\section*{Antiphase anchors on a thin plate}

\paragraph{Model and conventions.}
I treat the support of two coupled resonators as an infinite, lossless Kirchhoff plate in vacuum, with bending stiffness $B$ and mass per area $m$. Each anchor acts on the plate as a normal point force and transmits no moment. The two points lie a distance $d$ apart.

I write oscillating quantities as real parts of complex amplitudes times $e^{-i\omega t}$, with $\omega>0$, and all amplitudes are peak values. The displacement $w$ is positive along a positive force, and the velocity amplitude is $v=-i\omega w$. A force $F$ acting at a point with velocity $v$ delivers the mean power $\tfrac12\,\mathrm{Re}(F^*v)$. The Bessel functions are $J_n$ (first kind), $N_0$ (second kind) and $K_0$ (modified), and $H_0^{(1)}=J_0+iN_0$. I define
\begin{equation}
k=\left(\frac{m\omega^2}{B}\right)^{1/4},\qquad
Y_0=\frac{1}{8\sqrt{Bm}} .
\end{equation}

\section*{Problem 1: the velocity field of one force}
A force $F$ acts at the origin. Find the mobility $Y(r)=v(r)/F$ at distance $r$, and its value at the driven point.

\paragraph{Solution.}
The plate equation for the amplitude is
\begin{equation}
B\left(\nabla^4-k^4\right)w=F\,\delta^2(\mathbf r).
\end{equation}
The point force has the expansion $\delta^2(\mathbf r)=\frac1{2\pi}\int_0^\infty qJ_0(qr)\,dq$. Since $\nabla^2J_0(qr)=-q^2J_0(qr)$, each component is divided by $B(q^4-k^4)$:
\begin{equation}
w(r)=\frac{F}{2\pi B}\int_0^\infty\frac{qJ_0(qr)}{q^4-k^4-i0}\,dq .
\end{equation}
The term $-i0$ selects outgoing waves. It follows from a force that has grown slowly from zero in the remote past, which gives $\omega$ a small positive imaginary part.

I split the denominator,
\begin{equation}
\frac1{q^4-k^4}=\frac1{2k^2}\left[\frac1{q^2-k^2}-\frac1{q^2+k^2}\right],
\end{equation}
and use the integral
\begin{equation}
\int_0^\infty\frac{qJ_0(qr)}{q^2+\kappa^2}\,dq=K_0(\kappa r),
\qquad \mathrm{Re}\,\kappa>0,\quad r>0 .
\end{equation}
The second term has $\kappa=k$. The first has $\kappa=-ik+0$, for which $K_0(-ikr)=\frac{i\pi}{2}H_0^{(1)}(kr)$. Hence
\begin{equation}
w(r)=\frac{iF}{8Bk^2}\left[H_0^{(1)}(kr)+\frac{2i}{\pi}K_0(kr)\right].
\end{equation}
I multiply by $-i\omega$ and use $\omega/(Bk^2)=1/\sqrt{Bm}$:
\begin{equation}
Y(r)=Y_0\left\{J_0(kr)+i\left[N_0(kr)+\frac2\pi K_0(kr)\right]\right\}.
\end{equation}

For small $x$, $N_0(x)$ approaches $\frac2\pi[\ln(x/2)+\gamma]$ and $K_0(x)$ approaches $-[\ln(x/2)+\gamma]$, where $\gamma$ is Euler's constant. The logarithms cancel in the bracket, so $Y(0)=Y_0$. The driven point moves in phase with its force. At any distance the part of the velocity in phase with the force is
\begin{equation}
\mathrm{Re}\,Y(r)=Y_0J_0(kr).
\end{equation}

\section*{Problem 2: the power of one force}
Find the mean power that one force radiates, first at the driven point and then from the outgoing wave.

\paragraph{Solution.}
At the driven point $v=Y_0F$, so for real $F$
\begin{equation}
P_1=\tfrac12F^2Y_0 .
\end{equation}

For the second route I go to $kr\to\infty$. There $K_0$ decays exponentially and $|H_0^{(1)}(kr)|^2\to2/(\pi kr)$, which leaves
\begin{equation}
|w|^2\to\left(\frac{F}{8Bk^2}\right)^2\frac{2}{\pi kr}.
\end{equation}
The wave is locally a straight-crested bending wave. Its mean kinetic energy per area is $\frac14m\omega^2|w|^2$ and its mean bending energy per area is $\frac14Bk^4|w|^2$. The two are equal by the definition of $k$, and their sum is $\frac12m\omega^2|w|^2$.

Energy travels at the group velocity. From $\omega=k^2\sqrt{B/m}$ this is $d\omega/dk=2\omega/k$. The power through a circle of radius $r$ is therefore
\begin{equation}
2\pi r\cdot\frac{m\omega^2}{2}|w|^2\cdot\frac{2\omega}{k}
=\frac{\omega F^2}{16Bk^2}=\frac12F^2Y_0 ,
\end{equation}
where I replaced $m\omega^2$ by $Bk^4$. Both routes agree, and the power per unit angle is $F^2Y_0/(4\pi)$.

\section*{Problem 3: two forces with a phase between them}
Forces $F_1=F$ and $F_2=Fe^{i\varphi}$, with $F$ real, act a distance $d$ apart. Find the total radiated power, and specialise to opposite forces.

\paragraph{Solution.}
The plate equation is linear, so the velocities at the two points are
\begin{equation}
v_1=Y_0F_1+Y(d)F_2,\qquad v_2=Y(d)F_1+Y_0F_2 .
\end{equation}
The total power is the sum of the work rates at both points:
\begin{equation}
P=\tfrac12\mathrm{Re}\left(F_1^*v_1+F_2^*v_2\right)
=F^2Y_0+\tfrac12\mathrm{Re}\left[Y(d)\left(F_1^*F_2+F_2^*F_1\right)\right].
\end{equation}
The inner bracket is the real number $2F^2\cos\varphi$, so it selects $\mathrm{Re}\,Y(d)$:
\begin{equation}
P(\varphi)=F^2Y_0\left[1+\cos\varphi\,J_0(kd)\right].
\end{equation}
Opposite forces have $\varphi=\pi$ and equal forces have $\varphi=0$:
\begin{equation}
P_-=F^2Y_0\left[1-J_0(kd)\right],\qquad
P_+=F^2Y_0\left[1+J_0(kd)\right].
\end{equation}
Their mean, $F^2Y_0=2P_1$, is the power of two forces that radiate independently. I use it as the reference.

The sign of $J_0(kd)$ decides whether opposition helps. In the antiphase case the second force adds $-F\,Y_0J_0(kd)$ to the in-phase velocity at the first point. If $J_0(kd)>0$, this lowers the work done by the first force. If $J_0(kd)<0$, it raises that work.

\section*{Problem 4: where the antiphase power goes}
Find the angular distribution of $P_-$, and recover the total from it.

\paragraph{Solution.}
I measure $\theta$ from the line that runs from force 1 to force 2. A distant point in direction $\theta$ is closer to force 2 by $d\cos\theta$. Relative to the wave of force 1, the summed wave has the factor $1-e^{-ikd\cos\theta}$, whose squared modulus is $2[1-\cos(kd\cos\theta)]$. With the power per unit angle from Problem 2,
\begin{equation}
\frac{dP_-}{d\theta}=\frac{F^2Y_0}{2\pi}\left[1-\cos(kd\cos\theta)\right].
\end{equation}
Bessel's integral $J_0(x)=\frac1{2\pi}\int_0^{2\pi}\cos(x\cos\theta)\,d\theta$ turns the integral over all directions into $F^2Y_0[1-J_0(kd)]$, in agreement with Problem 3.

The waves cancel at $\theta=\pi/2$ for every spacing, because both paths are then equal. They add fully where $kd\cos\theta=\pm\pi$, which requires $kd\ge\pi$.

\section*{Problem 5: close anchors}
Find $P_-$ for small $kd$, with a bound on the error of the leading term.

\paragraph{Solution.}
For real $u$,
\begin{equation}
\frac{u^2}{2}-\frac{u^4}{24}\le1-\cos u\le\frac{u^2}{2}.
\end{equation}
I set $u=kd\cos\theta$ and average over $\theta$. The averages of $\cos^2\theta$ and $\cos^4\theta$ are $1/2$ and $3/8$, so
\begin{equation}
\frac{(kd)^2}{4}-\frac{(kd)^4}{64}\le1-J_0(kd)\le\frac{(kd)^2}{4}.
\end{equation}
The leading term is therefore
\begin{equation}
P_-\simeq\frac{F^2Y_0(kd)^2}{4},\qquad kd\ll1 .
\end{equation}
It lies above the full result by at most the fraction $(kd)^2/16$ of the leading term itself. Halving a small spacing divides the radiated power by four.

\section*{Problem 6: the worst spacing}
Find the spacing at which antiphase forces stop reducing the power, and the spacing at which they radiate most.

\paragraph{Solution.}
I write $x=kd$. The reduction relative to independent forces ends at the first zero of $J_0$, at $x_0=$ 2.405. Since $J_0'=-J_1$, the function $J_0$ falls from $x=0$ until the first positive zero of $J_1$, at $x_1=$ 3.832. This is the first maximum of $P_-$.

To compare it with larger spacings I use
\begin{equation}
\frac{d}{dx}\left(J_0^2+J_1^2\right)=-\frac{2J_1^2}{x}\le0 .
\end{equation}
For $x>x_1$ this gives
\begin{equation}
J_0(x)^2\le J_0(x)^2+J_1(x)^2<J_0(x_1)^2 .
\end{equation}
No later value of $J_0$ is as low as $J_0(x_1)$, so $x_1$ gives the largest antiphase power at any spacing, for fixed $F$ and $\omega$:
\begin{equation}
P_{-,\max}=F^2Y_0\left[1-J_0(x_1)\right].
\end{equation}
The bracket equals 1.403.

Bessel's equation gives $J_0''(x_1)=-J_0(x_1)$ because $J_0'(x_1)=0$. Near the maximum, then,
\begin{equation}
\frac{P_-}{F^2Y_0}\simeq1-J_0(x_1)+\frac{J_0(x_1)}{2}(x-x_1)^2 ,
\end{equation}
with $J_0(x_1)<0$. A small error in spacing changes the power at second order.

Antiphase forces radiate less than in-phase forces up to $kd=x_0$, and more from there until the two curves cross again. The plot shows both powers in units of $F^2Y_0$ against $kd$, with $F$, $\omega$ and the plate properties held fixed. The antiphase power is largest at $x_1$, and its next maximum is lower.

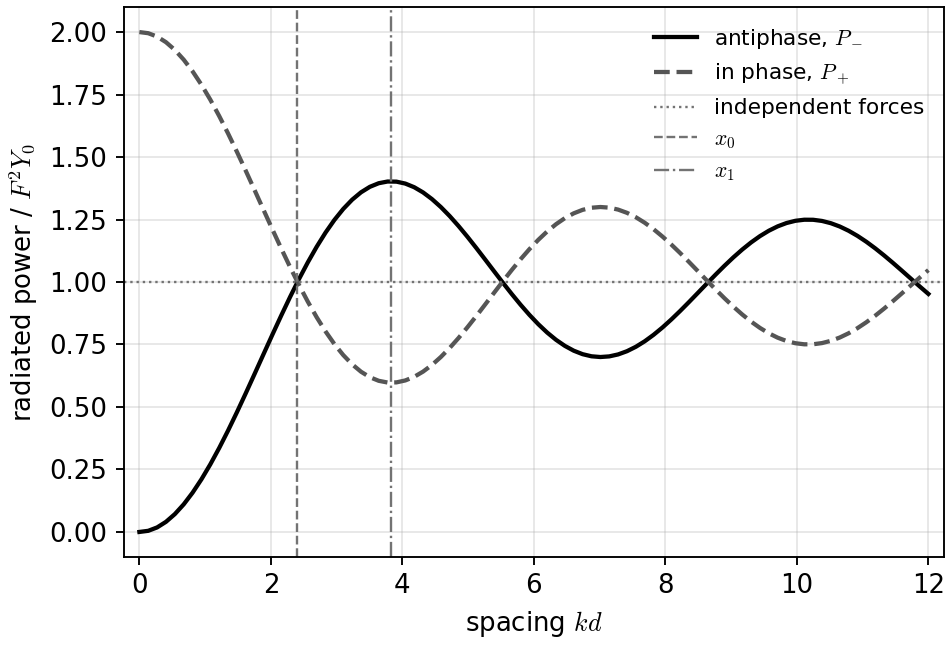

The table lists powers in units of $F^2Y_0$, with the close-anchor formula in the last column.

\begin{center}
\begin{tabular}{cccc}
$kd$ & $P_-$ & $P_+$ & $(kd)^2/4$\\
\hline
1 & 0.235 & 1.77 & 0.250\\
2 & 0.776 & 1.22 & 1\\
3 & 1.26 & 0.740 & 2.25\\
3.8 & 1.40 & 0.597 & 3.61\\
7 & 0.700 & 1.30 & 12.2\\
\end{tabular}
\end{center}

At $kd=$ 3.8 the antiphase pair radiates more than the in-phase pair. The close-anchor formula overstates its power there by a factor of 2.57.

\section*{Problem 7: from power to quality factor}
Each resonator is a mass on an anchor spring of stiffness $K_s$, and each spring has peak extension $X$. A massless coupling spring joins the two masses and does not touch the plate. Find the support-limited quality factor of antiphase and in-phase motion at the same $\omega$.

\paragraph{Solution.}
Each anchor spring pulls on the plate with peak force $F=K_sX$. I define the quality factor as $Q=\omega U/P$, where $U$ is the sum of the peak energies of the two anchor springs:
\begin{equation}
U=2\cdot\tfrac12K_sX^2=\frac{F^2}{K_s}.
\end{equation}
The energy of the coupling spring is left out of $U$ by this definition. Inserting $P_\mp$ gives
\begin{equation}
Q_\mp=\frac{\omega}{K_sY_0\left[1\mp J_0(kd)\right]},\qquad
\frac{Q_-}{Q_+}=\frac{1+J_0(kd)}{1-J_0(kd)} .
\end{equation}
The force cancels, and the ratio depends on $kd$ alone.

\section*{Problem 8: coupled polysilicon resonators with $kd$ near 3.8}
Two resonators stand on a model polysilicon plate with assumed Young's modulus $E=$ 160~GPa, Poisson ratio $\nu=$ 0.2, density $\rho=$ 2300~kg/m$^3$ and thickness $h=$ 10~$\mu$m. The anchor springs have the assumed stiffness $K_s=$ 40~N/m. The resonators move in antiphase at 1~MHz with spring extension $X=$ 10~nm, and their anchors are 240~$\mu$m apart. Find the radiated power and the quality factor, compare them with in-phase motion, and find a spacing that lowers the antiphase power to 0.1 of the independent value.

\paragraph{Solution.}
For a homogeneous isotropic plate
\begin{equation}
B=\frac{Eh^3}{12(1-\nu^2)},\qquad m=\rho h .
\end{equation}
These give $k=$ 16.0~mm$^{-1}$ and $Y_0=$ 221~m/(N\,s). The spacing corresponds to $kd=$ 3.84, where $J_0(kd)=$ −0.403.

The force at each anchor is $F=K_sX=$ 0.400~$\mu$N. The results for this model are as follows.

\begin{center}
\begin{tabular}{lcc}
Motion & Power (pW) & $Q$\\
\hline
antiphase & 49.6 & 506\\
in phase & 21.1 & 1190\\
independent forces & 35.4 & 710\\
\end{tabular}
\end{center}

Antiphase motion radiates 2.35 times the in-phase power, and its quality factor is lower by the same factor. Since $J_0(kd)<0$ at this spacing, the opposite signs of the forces raise the total power above that of independent forces. By Problem 4 the antiphase waves add fully at 35.1$^\circ$ on either side of the line through the anchors, in both directions along that line.

The spacing lies close to the maximum found in Problem 6. Increasing $d$ by 5\,\% lowers $P_-$ by 0.55\,\%, so a trim of this size leaves most of the loss in place.

To reach the requested reduction I solve
\begin{equation}
1-J_0(x)=\frac{P_-}{F^2Y_0}
\end{equation}
with the right-hand side set to 0.1. On the falling branch of $J_0$ that starts at $x=0$, the root is $x=$ 0.641. At the same frequency, force and plate properties this means $d=x/k=$ 40.1~$\mu$m. The antiphase quality factor rises to 7100. For this model plate I therefore bring the anchors together if the antiphase mode is to be used. If the spacing has to stay at 240~$\mu$m, I choose the in-phase mode, which has the smaller support loss of the two.